Water 1b₁ line from a charged liquid jet: margin comments

Model: a straight jet of radius a lies on the axis of a grounded cylinder of radius b. Two electrons leave its surface: a 1b₁ photoelectron without energy loss and a secondary electron with zero kinetic energy. Potentials are static, e > 0, and space charge outside the jet is left out.

[1] "The line charge is λ = I/v."
In a time t a length vt passes, carrying the charge λvt = It. This requires that all charge moves with the liquid at one speed v. For a 25 µm jet (diameter, so a = D/2), with assumed I = 1 nA and v = 50 m/s, λ = 20.0 pC/m. In 50 mM NaCl, assumed fully dissociated, this is a fraction λ/(πa²nF) = 8.4 × 10⁻⁹ of the Na⁺ charge, where n is the salt concentration and F the Faraday constant.

[2] "The potential is logarithmic."
Gauss's law gives the field λ/(2πε₀r) outside the jet. Integration from r to b, with φ(b) = 0, gives

φ(r) = (λ/2πε₀) ln(b/r).

For an assumed b = 5 mm, φ(a) = 2.15 V. The limit b → ∞ diverges, so the ground electrode must be specified.

[3] "A bias is applied."
Let the bias add the line charge 2πε₀U/ln(b/a) while the streaming charge stays fixed. The surface potential becomes φₛ = φ(a) + U. An assumed U = −30 V gives φₛ = −27.8 V.

[4] "Liquid lines shift."
The sum of kinetic energy and −eφ is conserved. Let VIE be the vertical ionisation energy measured from the vacuum level just outside the surface, and δ a constant offset of the energy scale. Then

E_peak = hν − VIE − eφₛ + δ
E_cutoff = −eφₛ + δ
VIE = hν − (E_peak − E_cutoff).

With hν = 40 eV, an assumed VIE of 11 eV and δ = 0, the peak lies at 56.8 eV and the cutoff at 27.8 eV. Their difference returns 11.0 eV.

[5] "Why is the bias needed, if φₛ cancels?"
The zero-energy electron must reach the electrode, which here requires φₛ < 0. Without bias φ(a) is positive, and electrons starting with less than eφ(a) turn back. If the emitted spectrum is continuous from zero, the observed edge lies at δ, and the same formula returns VIE + eφ(a) = 13.2 eV. That edge belongs to the electrode's potential, not to the liquid.

Bias U is varied in the plot, which shows the ionisation energy obtained from the observed edge for an emitted spectrum continuous from zero, with φ(a) = 2.15 V and VIE = 11 eV held fixed. Below U = −φ(a) = −2.15 V the result is the true VIE, whatever the bias; above it, the result is too high by eφₛ and rises linearly with U.

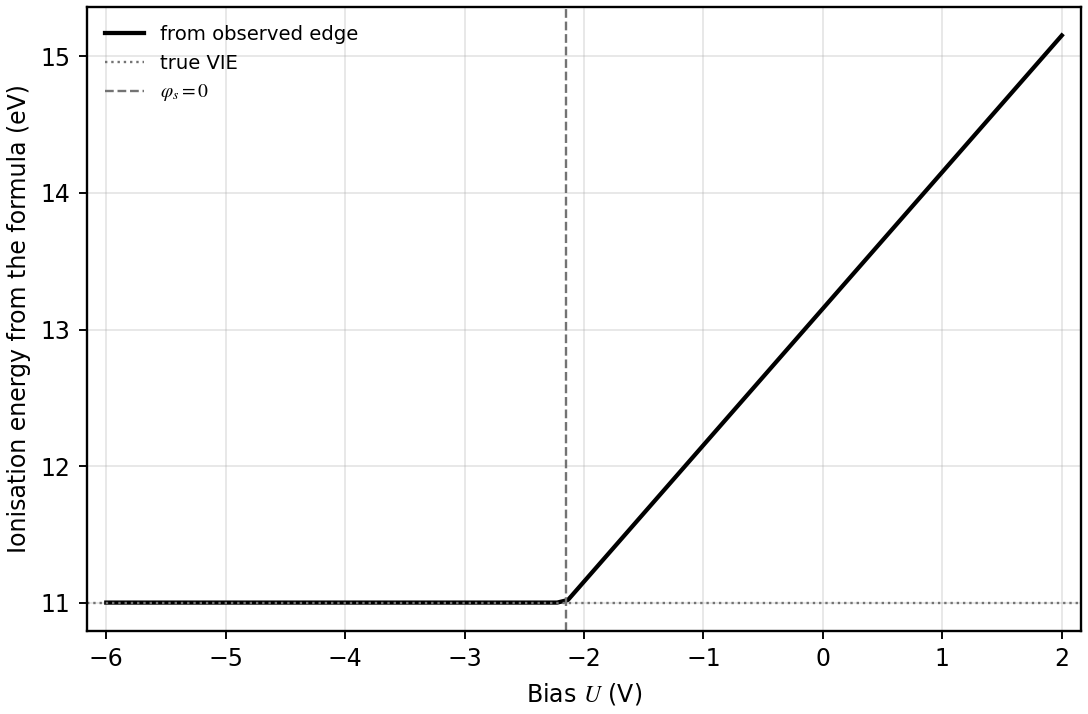

[6] "Gas lines smear."
A molecule ionised at r gives an electron shifted by −eφ(r), with φ(r) = φₛ ln(b/r)/ln(b/a). Gas illuminated from a to R therefore spreads its line over

e|φₛ| ln(R/a)/ln(b/a).

For an assumed R = 50 µm this is 0.498 eV without bias and 6.44 eV with it. The bias that frees the liquid cutoff broadens the gas line here.

[7] "Does the result need a cylinder?"
No. In any static potential, two electrons that start at the same φₛ and end at the same potential gain the same energy, so their energy difference remains hν − VIE. The cylinder fixes the value of φₛ; the cancellation needs a uniform φₛ over the emitting spot and an open path for the zero-energy electron. The two-electron model meets both conditions when φₛ < 0 and reproduces the general statement.